Spatial generalisation of the Kato cusp for closed Coulomb shells

Problem

Independent electrons fill closed shells in the field of a point nucleus of charge Z. Let ρₙ(r) be the density of shell n per spin direction, summed over all l and m, and let ρₙₛ(r) be the density of the s orbital of that shell.

(a) Prove that dρₙ/dr = −2Zρₙₛ(r) at every radius, and deduce that ρₙ decreases monotonically.

(b) Find the density at the nucleus for one shell and for the sum of all shells.

(c) Find the form of the sum of all shells at large r.

(d) Evaluate the density and its slope for ten electrons in the K and L shells at Z = 12.

Premises and conventions

Premise 1. Each electron obeys the nonrelativistic Schrödinger equation in the potential −Z/r of a fixed point nucleus, with Z > 0. The electrons do not interact with one another, and the Hamiltonian does not act on spin. Atomic units are used: lengths are in Bohr radii a₀, energies in hartrees and densities in a₀⁻³.

Premise 2. The bound states have energies Eₙ = −Z²/(2n²), with n = 1, 2, …, l = 0, …, n − 1 and m = −l, …, l. For given n and l, the real normalised radial function that is regular at the origin is unique up to its sign. The spherical harmonics Yₗₘ are normalised to one on the unit sphere.

Premise 3. In a closed shell each of the n² orbitals is occupied once for each spin direction. The state is a Slater determinant of orthonormal spin orbitals, so its density is the sum of the orbital densities. The letter ρ denotes a density for one spin direction. "All shells" means all bound shells, with the continuum states empty.

Solution to (a)

Step 1. Reduction to radial functions

Put x = Zr and let a prime denote d/dx. Write the orbitals as

ψₙₗₘ = Z^(3/2) Rₗ(x) Yₗₘ(θ, φ),

and define uₗ = xRₗ. The index n is suppressed on Rₗ and uₗ. Dividing the radial Schrödinger equation by Z²/2 gives

hₗuₗ = −uₗ/n²,  hₗ = −d²/dx² + l(l + 1)/x² − 2/x,  ∫₀^∞ uₗ² dx = 1.  (1)

The charge Z does not appear in (1), so one calculation covers every Z.

By Unsöld's theorem, the sum of |Yₗₘ|² over m equals (2l + 1)/(4π) in every direction. The shell density is therefore spherically symmetric, and

ρₙ(r) = Z³Sₙ(x)/(4π),  ρₙₛ(r) = Z³R₀(x)²/(4π),  (2)

where

Sₙ(x) = Σ (2l + 1)Rₗ(x)²,  summed over l = 0, …, n − 1.  (3)

Since d/dr = Z d/dx, the statement to be proved is Sₙ′ = −2R₀².

Step 2. Factorisation of the radial operator

For l ≥ 1 define

Wₗ = l/x − 1/l,  Aₗ = d/dx + Wₗ,  Aₗ† = −d/dx + Wₗ.

Let the two products of these operators act on a twice differentiable function f. The terms in f′ cancel, leaving

Aₗ†Aₗf = −f″ + (Wₗ² − Wₗ′)f,
AₗAₗ†f = −f″ + (Wₗ² + Wₗ′)f.

Here Wₗ² = l²/x² − 2/x + 1/l² and Wₗ′ = −l/x². The coefficient of 1/x² is thus l(l + 1) in the first product and l(l − 1) in the second. Comparison with (1) gives

Aₗ†Aₗ = hₗ + 1/l²,  AₗAₗ† = hₗ₋₁ + 1/l².  (4)

Evaluating AₗAₗ†Aₗ with each of these two relations in turn shows that

hₗ₋₁Aₗ = Aₗhₗ.  (5)

Step 3. The ladder within one shell

The first-order equation Aₙ†u = 0 reads u′ = (n/x − 1/n)u, and its solutions are multiples of xⁿe^(−x/n). By the second relation in (4), they satisfy hₙ₋₁u = −u/n². The integral of x^(2n)e^(−2x/n) from 0 to ∞ is (2n)!(n/2)^(2n+1). The normalised function with the highest angular momentum in the shell is therefore

uₙ₋₁ = [(2/n)^(2n+1)/(2n)!]^(1/2) xⁿ e^(−x/n).  (6)

Define the remaining functions downwards, for l = n − 1, …, 1, by

Aₗuₗ = cₗuₗ₋₁,  cₗ = (1/l² − 1/n²)^(1/2).  (7)

Each of these cₗ is positive. Three properties pass from uₗ to uₗ₋₁, and together they identify uₗ₋₁ as the radial function of Premise 2.

First, uₗ₋₁ has the same energy as uₗ. By (5), hₗ₋₁Aₗuₗ = Aₗhₗuₗ = −Aₗuₗ/n².

Second, uₗ₋₁ is regular at the origin and decays at infinity. Suppose that uₗ is x^(l+1)e^(−x/n) times a polynomial, as it is in (6). The operator Aₗ lowers a power of x by at most one, so uₗ₋₁ is x^l e^(−x/n) times a polynomial.

Third, uₗ₋₁ is normalised. Apply Aₗ† to (7). The first relation in (4) gives Aₗ†Aₗuₗ = cₗ²uₗ, and hence

Aₗ†uₗ₋₁ = cₗuₗ.  (8)

Now integrate by parts. The boundary term uₗuₗ₋₁ vanishes at both ends, so

cₗ ∫₀^∞ uₗ₋₁² dx = ∫₀^∞ (Aₗuₗ)uₗ₋₁ dx = ∫₀^∞ uₗ(Aₗ†uₗ₋₁) dx = cₗ ∫₀^∞ uₗ² dx.

The ladder thus supplies all n radial functions of the shell. Adopt the convention uₙ = Rₙ = 0. Because cₙ = 0 and Aₙ†uₙ₋₁ = 0, equations (7) and (8) then hold for l = n as well.

Step 4. Summation over the shell

Insert uₗ = xRₗ in (7) and (8) and divide by x. For x > 0 and l = 1, …, n this gives

Rₗ′ + [(l + 1)/x − 1/l]Rₗ = cₗRₗ₋₁,  (9)

−Rₗ₋₁′ + [(l − 1)/x − 1/l]Rₗ₋₁ = cₗRₗ.  (10)

Multiply (9) by Rₗ and (10) by Rₗ₋₁. Both right sides become cₗRₗRₗ₋₁, so the left sides are equal. With qₗ = Rₗ², and therefore RₗRₗ′ = qₗ′/2, the equality reads

qₗ′/2 + [(l + 1)/x − 1/l]qₗ = −qₗ₋₁′/2 + [(l − 1)/x − 1/l]qₗ₋₁.

Multiply by 2l and collect terms:

l(qₗ′ + qₗ₋₁′) = 2(qₗ − qₗ₋₁) − (2/x)[l(l + 1)qₗ − (l − 1)l qₗ₋₁].  (11)

Sum (11) over l = 1, …, n, using qₙ = 0, and treat the three parts separately.

On the left, a given qⱼ′ with 0 ≤ j ≤ n − 1 receives the weight j from the term l = j and the weight j + 1 from the term l = j + 1. Its total weight is 2j + 1, so by (3) the left side sums to Sₙ′.

The first term on the right telescopes to 2(qₙ − q₀) = −2R₀².

The square bracket is the difference of successive values of l(l + 1)qₗ. It telescopes to the value at l = n minus the value at l = 0. The former vanishes because qₙ = 0, and the latter because l(l + 1) = 0.

What remains is

Sₙ′ = −2R₀².  (12)

Both sides of (12) are polynomials multiplied by e^(−2x/n). The equality therefore extends by continuity to x = 0, where the derivative is taken from the right. Restoring r by (2) gives the required result:

dρₙ/dr = −2Zρₙₛ(r)  for every r ≥ 0 and every n.  (13)

Step 5. Monotonic decrease and the cusp

The function Sₙ tends to zero at infinity, so (12) integrates to

Sₙ(x) = 2 ∫ₓ^∞ R₀(ξ)² dξ.  (14)

For x₁ < x₂, the difference Sₙ(x₁) − Sₙ(x₂) is twice the integral of R₀² from x₁ to x₂. This integral is positive, because R₀ is a nonzero polynomial times an exponential and has finitely many zeros. Hence ρₙ is strictly decreasing and takes its greatest value at the nucleus. At a node of the s orbital the slope of ρₙ is zero, but it is negative on both sides, so the node is a point of inflection of ρₙ with a horizontal tangent.

By Step 3, Rₗ contains the factor x^l and so vanishes at the origin for l ≥ 1. It follows that ρₙ(0) = ρₙₛ(0), and at r = 0 equation (13) becomes

dρₙ/dr = −2Zρₙ(0)  at r = 0.  (15)

This is Kato's cusp condition. Equation (13) extends it to all radii, with the s density in place of the whole density on the right.

Equation (13) is linear in the densities, and its coefficient −2Z does not depend on n. It therefore holds for the sum over any finite set of closed shells, and the density of such a set is strictly decreasing too.

Solution to (b)

Step 6. One shell at the nucleus

Let bₗ be the limit of Rₗ/x^l as x → 0, so that Sₙ(0) = b₀². Compare the coefficients of x^(l−1) in (9). The derivative contributes l bₗ and the term (l + 1)Rₗ/x contributes (l + 1)bₗ, which gives

(2l + 1)bₗ = cₗbₗ₋₁.

From (7), cₗ² = (n − l)(n + l)/(n²l²). Applying the recursion from l = n − 1 down to l = 1 yields

b₀² = bₙ₋₁² Π n²[l(2l + 1)]²/[(n − l)(n + l)],  (16)

where this product and the next two run over l = 1, …, n − 1 and equal one for n = 1.

The factors 2l and 2l + 1 together run through the integers from 2 to 2n − 1. The factors n − l and n + l together run through the integers from 1 to 2n − 1, with n omitted. Therefore

Π l(2l + 1) = (2n − 1)!/2^(n−1),  Π (n − l)(n + l) = (2n − 1)!/n.

Equation (6) gives bₙ₋₁² = (2/n)^(2n+1)/(2n)!. Substitution in (16) leads to

b₀² = [(2/n)^(2n+1)/(2n)!] · n^(2n−1)(2n − 1)!/2^(2n−2) = (8/n²) · 1/(2n) = 4/n³.

Thus

Sₙ(0) = 4/n³,  ρₙ(0) = Z³/(πn³).  (17)

Step 7. All shells at the nucleus

Define S = Σ Sₙ, ρ = Σ ρₙ and ρₛ = Σ ρₙₛ, with n running from 1 to ∞. The term R₀² is one of the non-negative terms of (3), and Sₙ is decreasing. With (12) and (17), this gives for all x ≥ 0

0 ≤ R₀² ≤ Sₙ(x) ≤ 4/n³,  |Sₙ′(x)| ≤ 8/n³.

The series Σ 1/n³ converges to ζ(3), where ζ is the Riemann zeta function. By the Weierstrass test, the series of the Sₙ and the series of their derivatives both converge uniformly. The sum may therefore be differentiated term by term:

dρ/dr = −2Zρₛ(r).  (18)

As a convergent sum of strictly decreasing functions, ρ is strictly decreasing. Its greatest value follows from (17):

ρ(0) = Z³ζ(3)/π = 0.3826 Z³ per spin direction.  (19)

Solution to (c)

Each Sₙ decays exponentially at large x, so a power law for S has to come from shells whose n grows with x. Steps 8 to 10 establish bounds on Sₙ and its limiting shape at large n. Step 11 uses both to take the limit of the sum.

Step 8. The shell density in terms of the s function

Write u = u₀ and κ = 2/x − 1/n². For l = 0, equation (1) is u″ = −κu. Consequently

(u′² + κu²)′ = 2u′(u″ + κu) + κ′u² = −2u²/x² = −2R₀².

By (12), the function u′² + κu² has the same derivative as Sₙ. Both vanish at infinity, so they are equal:

Sₙ = u′² + κu².  (20)

The radial equation also gives (u²)″ = 2u′² − 2κu². Eliminating u′² from (20) gives the second form

Sₙ = (u²)″/2 + 2κu².  (21)

Step 9. Moments and two bounds

Define the moments of the s state by

Mₖ = ∫₀^∞ x^k u² dx.

They are finite for k ≥ −2, since u² is of order x² at the origin, and M₀ = 1.

Let k ≥ 0 be an integer. Multiply (12) by x^(k+1), use R₀² = u²/x², and integrate by parts. The boundary term x^(k+1)Sₙ vanishes at both ends, so

(k + 1) ∫₀^∞ x^k Sₙ dx = 2Mₖ₋₁.  (22)

Next multiply (21) by x^k and integrate the first term by parts twice. The boundary terms x^k(u²)′ and kx^(k−1)u² vanish at both ends, so

∫₀^∞ x^k Sₙ dx = k(k − 1)Mₖ₋₂/2 + 4Mₖ₋₁ − 2Mₖ/n².

Insert this in (22), divide by 2 and solve for the term in Mₖ. The outcome is Kramers' recursion for s states:

(k + 1)Mₖ/n² = (2k + 1)Mₖ₋₁ + k(k² − 1)Mₖ₋₂/4.  (23)

For k = 0 it gives M₋₁ = 1/n². Equation (22) with k = 0 and k = 1 then gives

∫₀^∞ Sₙ dx = 2/n²,  ∫₀^∞ xSₙ dx = 1.

Because Sₙ is positive and decreasing, its values between 0 and x are at least Sₙ(x). The first integral is therefore at least xSₙ(x), and the second is at least x²Sₙ(x)/2. Hence, for every n and every x > 0,

Sₙ(x) ≤ 2/(n²x),  Sₙ(x) ≤ 2/x².  (24)

Step 10. The limiting shape of a large shell

Introduce the scaled radius y = x/n² and the function

wₙ(y) = n² u(n²y)².

This is a probability density on y > 0, with moments mₖ = Mₖ/n^(2k). Dividing (23) by n^(2k−2) gives

(k + 1)mₖ = (2k + 1)mₖ₋₁ + k(k² − 1)mₖ₋₂/(4n²).

For every n, m₀ = 1 and m₁ = 3/2. Suppose that mₖ₋₁ and mₖ₋₂ have finite limits as n → ∞. The last term then tends to zero, and mₖ has a finite limit too. By induction every moment converges, and the limits μₖ obey

μ₀ = 1,  (k + 1)μₖ = (2k + 1)μₖ₋₁.  (25)

Now consider the function

w(y) = (1/π)[y/(2 − y)]^(1/2) for 0 < y < 2,  w(y) = 0 elsewhere.  (26)

With y/2 as the variable, its moments are Euler beta integrals:

∫₀² y^k w(y) dy = 2^(k+1) Γ(k + 3/2) Γ(1/2)/[π Γ(k + 2)].

This expression equals 1 for k = 0. The ratio of its values at k and at k − 1 is 2(k + 1/2)/(k + 1) = (2k + 1)/(k + 1). The moments of w are therefore the μₖ of (25).

The Fréchet–Shohat theorem states that probability distributions converge weakly if all their moments converge to those of a distribution that is determined by its moments. A distribution confined to a bounded interval is so determined, and thus wₙ converges weakly to w. Weak convergence implies convergence of the mean of any bounded function whose points of discontinuity have zero probability in the limiting distribution.

Define Gₙ(y) = n⁴Sₙ(n²y). The substitution ξ = n²v in (14) gives

Gₙ(y) = 2 ∫ wₙ(v) dv/v²,  taken from v = y to ∞.

For fixed y > 0, this is the mean of a function that equals 2/v² for v > y and zero otherwise. That function is bounded by 2/y² and has a single jump, so Gₙ(y) converges to the same integral with w in place of wₙ. For 0 < v < 2 the integrand has an elementary antiderivative, since

d/dv (2/v − 1)^(1/2) = −(1/v²)[v/(2 − v)]^(1/2) = −πw(v)/v².

Hence Gₙ(y) → G(y) as n → ∞, with

G(y) = (2/π)(2/y − 1)^(1/2) for 0 < y < 2,  G(y) = 0 for y ≥ 2.  (27)

The limit is unchanged if the argument moves with n. Let yₙ → y > 0 and choose δ with 0 < δ < y. For all sufficiently large n, the monotonic decrease proved in Step 5 gives

Gₙ(y + δ) ≤ Gₙ(yₙ) ≤ Gₙ(y − δ).

Let n → ∞ and then δ → 0. Since G is continuous for y > 0, it follows that Gₙ(yₙ) → G(y).

Step 11. The sum over shells at large radius

For a given x put tₙ = n/√x, with t₀ = 0. These points have the spacing Δt = 1/√x. Since Sₙ(x) = Gₙ(x/n²)/n⁴ and n⁴ = x²tₙ⁴,

x^(3/2) S(x) = Σ Δt Gₙ(1/tₙ²)/tₙ⁴ = ∫₀^∞ f(t; x) dt.  (28)

Here f(t; x) is the step function that equals Gₙ(1/tₙ²)/tₙ⁴ on the interval tₙ₋₁ < t ≤ tₙ.

Fix t > 0 and let x → ∞. The index n of the interval containing t tends to infinity, and tₙ → t. By Step 10,

f(t; x) → G(1/t²)/t⁴.

In scaled form the bounds (24) read Gₙ(y) ≤ 2/y and Gₙ(y) ≤ 2/y². Setting y = 1/tₙ² and using tₙ ≥ t gives

0 ≤ f(t; x) ≤ min(2, 2/t²).

The bound does not depend on x and is integrable over t > 0. By the dominated convergence theorem, the limit may be taken under the integral in (28). The function G(1/t²) vanishes for t ≤ 1/√2, so

lim x^(3/2) S(x) = (2/π) ∫ (2t² − 1)^(1/2) dt/t⁴,  taken from t = 1/√2 to ∞.

Substitute p = (2 − 1/t²)^(1/2). Then (2t² − 1)^(1/2) = tp and dt/t³ = p dp, and p runs from 0 to √2. The integrand becomes p² dp, and the limit is

(2/π)(√2)³/3 = 4√2/(3π).

Finally, ρ = Z³S/(4π) and x = Zr, so

ρ(r) ~ [√2/(3π²)] (Z/r)^(3/2) = 0.04776 (Z/r)^(3/2) per spin direction.  (29)

The sign ~ means that the ratio of the two sides tends to one as Zr → ∞.

Under Premises 1 to 3, equation (13) holds at every radius for each closed shell, and its sum holds for any finite set of closed shells and for all shells together. Equations (19) and (29) refer to the infinite set of all bound shells. Counting both spin directions doubles every density and leaves the coefficient −2Z unchanged.

Solution to (d)

Step 12. Ten electrons in the K and L shells

The K shell (n = 1) holds two electrons and the L shell (n = 2) holds eight. The numbers below belong to the model of Premise 1, with ten non-interacting electrons and Z = 12.

For n = 1, equation (6) gives R₀ = 2e^(−x), so S₁ = 4e^(−2x).

For n = 2, equation (6) gives R₁, and (9) with c₁ = √3/2 gives R₀:

R₁ = x e^(−x/2)/(2√6),  R₀ = (2 − x)e^(−x/2)/(2√2).

By (3),

S₂ = [(2 − x)² + x²]e^(−x)/8 = (2 − 2x + x²)e^(−x)/4.

Let D = 2(ρ₁ + ρ₂) be the density for both spin directions, and let Dₛ be its part from the 1s and 2s orbitals. From (2),

D = (Z³/π)[2e^(−2x) + (2 − 2x + x²)e^(−x)/8],  (30)

Dₛ = (Z³/π)[2e^(−2x) + (2 − x)²e^(−x)/16].  (31)

The two terms of (30), integrated with the weight 4πr² dr, give 2 and 8 electrons. The derivative of (2 − 2x + x²)e^(−x) with respect to x is −(2 − x)²e^(−x). Direct differentiation of (30) therefore gives

dD/dr = −(Z⁴/π)[4e^(−2x) + (2 − x)²e^(−x)/8] = −2ZDₛ,  (32)

in agreement with (13).

At the nucleus,

D(0) = 9Z³/(4π) = 1238 a₀⁻³,

which is 8352 Å⁻³. By (19), all shells with both spin directions would give 2Z³ζ(3)/π = 1322 a₀⁻³. The K and L shells supply the fraction 9/(8ζ(3)) = 0.936 of that value.

In the table, r is in a₀, the densities are in a₀⁻³ and the slope is in a₀⁻⁴. The slope is obtained by differentiating (30), and Dₛ is obtained from (31).

x | r | D | Dₛ | dD/dr | −(dD/dr)/(2Z)
0 | 0 | 1238 | 1238 | −2.970 × 10⁴ | 1238
1 | 0.0833 | 174.2 | 161.5 | −3877 | 161.5
2 | 0.167 | 38.76 | 20.15 | −483.6 | 20.15
4 | 0.333 | 12.96 | 2.888 | −69.30 | 2.888
8 | 0.667 | 1.153 | 0.4153 | −9.967 | 0.4153

The last column reproduces Dₛ in each row. At x = 2 the 2s orbital has its node, so the L shell has zero slope there and the tabulated slope is that of the K shell. The logarithmic slope −(dD/dr)/D = 2ZDₛ/D is 24.0 a₀⁻¹ at the nucleus, which is the Kato value 2Z, and 12.5 a₀⁻¹ at this node.

How does the s density shape the fall of the whole density between the tabulated radii? The plot shows D, Dₛ and the L-shell density 2ρ₂ on a logarithmic scale for Z = 12: D and Dₛ meet at the nucleus, where the logarithmic slope has the Kato value, and the curve of D is flatter wherever Dₛ lies further below it. The L-shell density levels off to a horizontal tangent at the 2s node, r = 0.167 a₀, and then falls again without ever rising.

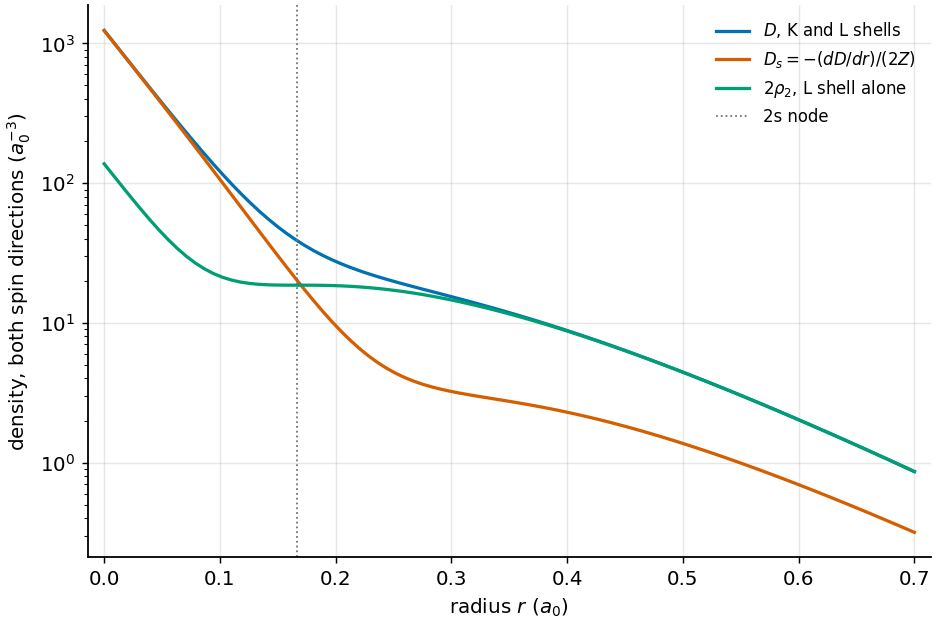

Equation (32) also locates the shells in the radial distribution 4πr²D, whose derivative is

d(4πr²D)/dr = 8πr(D − xDₛ).

The factor D − xDₛ is positive at x = 1, negative at x = 3/2, positive at x = 3 and negative at x = 6. Solving D = xDₛ in the three intervals between these points gives the K-shell maximum of the radial distribution at r = 0.0923 a₀, a minimum at r = 0.173 a₀ and the L-shell maximum at r = 0.355 a₀. The density itself falls monotonically through these three radii, where it takes the values 143, 35.8 and 11.5 a₀⁻³.